# How a thin insulator frees a pinned barrier

Electrons entering a semiconductor from a metal meet a barrier $\phi$. Its height depends on the metal's work function $p_M$, but also on electronic states at the interface, which can hold charge. The figure shows a model of such contacts, with material values close to those of gallium arsenide and the semiconductor's depletion charge neglected.

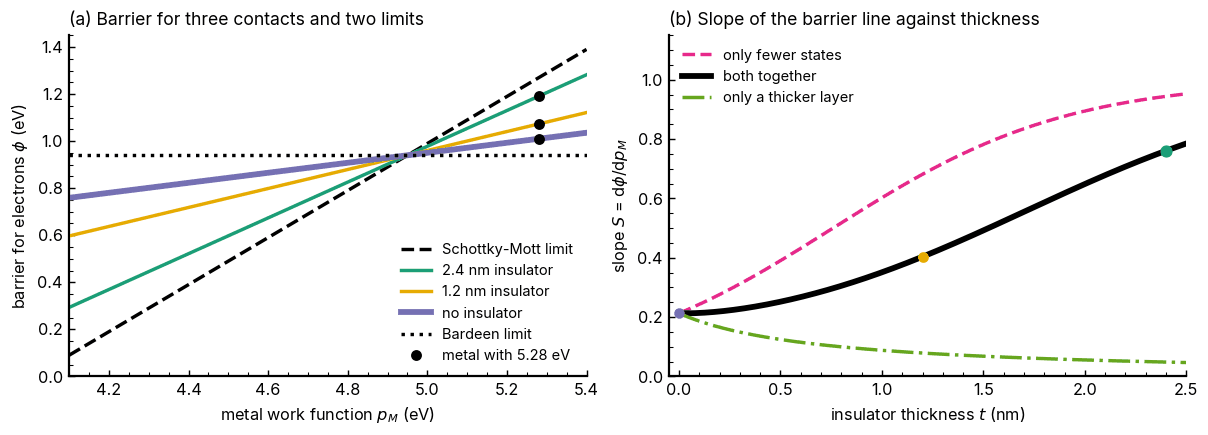

**1. No interface states.** The barrier is the work function minus the semiconductor's electron affinity $\chi$. Every extra electronvolt of $p_M$ goes into $\phi$, which gives the black dashed line in (a), with slope 1.

**2. Very many states.** The states are neutral at one particular barrier height, $E_0$. If they are dense enough, even a tiny departure from $E_0$ creates a charge large enough to oppose it. The barrier is pinned, as the dotted line shows.

**3. A finite number.** Now the barrier does move away from $E_0$, and the states charge in proportion. Across the thin interface layer this charge produces a voltage drop, as in a capacitor:

$$p_M-\chi-\phi = R\,(\phi-E_0)$$

The number $R$ is proportional to the density of states and to the layer's thickness divided by its permittivity. Solving for $\phi$ gives a straight line of slope $S=1/(1+R)$, between the two limits.

**4. The common crossing.** Find the point in (a) where all five lines meet. There $p_M-\chi=E_0$, so the states are neutral and there is no drop, whatever $R$ is. Changing the layer can therefore only rotate the line about this point. Weaker pinning raises the barrier for metals to its right, such as the one marked by black dots, and lowers it for metals to its left.

**5. Two effects of an insulator.** Inserting an insulator of thickness $t$ separates the metal from the semiconductor. The metal induces fewer states, so $R$ falls and $S$ rises: the magenta curve in (b). But the same charge now acts across a thicker layer, so $R$ grows and $S$ falls: the light green curve.

**6. Both together.** The two effects multiply in $R$. Test this at $t=1.0$ nm, using $R=1/S-1$:

- at the common start, $S\approx0.21$, so $R\approx3.8$
- magenta, $S\approx0.60$, so $R\approx0.67$
- light green, $S\approx0.09$, so $R\approx10.1$

Together, $R\approx0.67\times10.1/3.8\approx1.8$, and $S\approx1/2.8\approx0.36$. Compare that with the black curve.

**7. The flat start.** Near $t=0$ the black curve hardly moves, because for these material values the two effects almost cancel. Further out, the density of states keeps falling exponentially while the layer term grows only linearly, so the exponential wins and the barrier line steepens. The price is a tunnelling resistance, not counted here, which sets a best thickness for a real contact.

The run behind this took under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
